# Repulsion between two unlike adsorbates at 40 Å

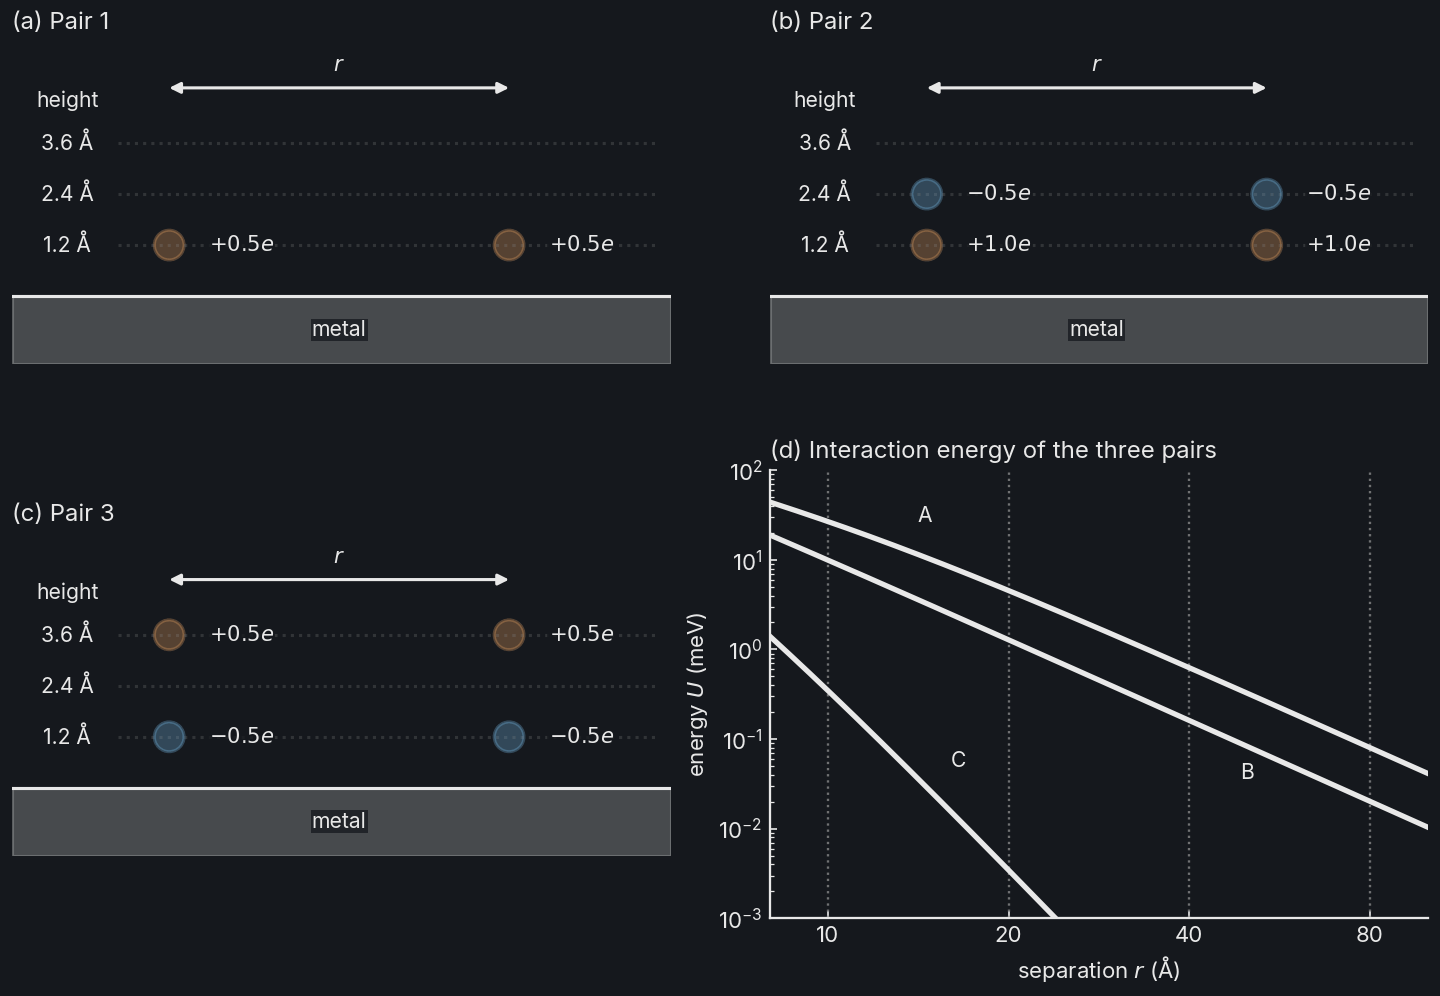

Hi Leilani,

For one adsorbate from pair 1 and one from pair 3, 40 Å apart on the metal, use **0.32 meV**, repulsive. The figure has no curve for this mixed pair, but you can get the number from two that it does have.

First, match the curves to the drawings. Far from an adsorbate, the metal's screening cancels most of each charge's potential. What survives is proportional to the charge times its height, and a second charge feels it in proportion to its own height. So each adsorbate enters only through its moment $p=\sum_i q_i z_i$, with heights $z_i$ measured from the image plane (here the metal surface), and at separation $r$

$$U \simeq \frac{2\,p_a p_b}{4\pi\varepsilon_0\, r^3}.$$

Pair 1 has $p = 0.5\times1.2 = 0.6\ e\,$Å per adsorbate. In pair 3 the upper charge wins, and $p = 0.5\times3.6-0.5\times1.2 = 1.2\ e\,$Å. In pair 2 the two contributions cancel. The neutral adsorbates of pair 3 therefore repel most strongly (curve A), pair 1 is B, and pair 2, despite its net charge of $+0.5e$ per adsorbate, is C. You can see the missing $1/r^3$ term in C's slope: compare how far B and C each drop between the 10 and 20 Å lines.

Now your mixed pair. Its energy goes as $p_a p_b$, while A and B go as the squares of the two moments, so it is the geometric mean of A and B. On the logarithmic energy axis that is the point halfway between them. Go to the dotted line at 40 Å and mark it. The formula agrees, with $e^2/4\pi\varepsilon_0 = 14.40$ eV Å:

$$U \simeq \frac{2\times14.40\times0.6\times1.2}{40^3}\ \text{eV} = 0.32\ \text{meV}.$$

Don't carry the shortcut to the left edge of the plot. The law wants A to be four times B, and at 8 Å the gap is only a little over a factor of two, because the heights are no longer small compared with $r$.

The same scaling handles your next species. Take two single charges of $+0.5e$, each at a height of 3.6 Å, and place them 80 Å apart. Each moment is three times that of pair 1, so the energy is nine times B at the same separation. Read B at the 80 Å line and multiply by nine: you should land just under 0.2 meV.

These are fixed point charges over an ideal metal, so the number is the electrostatic part only. If your surface has a partly filled surface-state band, add that interaction separately: it oscillates with distance, its envelope falls only as $1/r^2$, and at 40 Å it could be the larger term.

Best,
Tomasz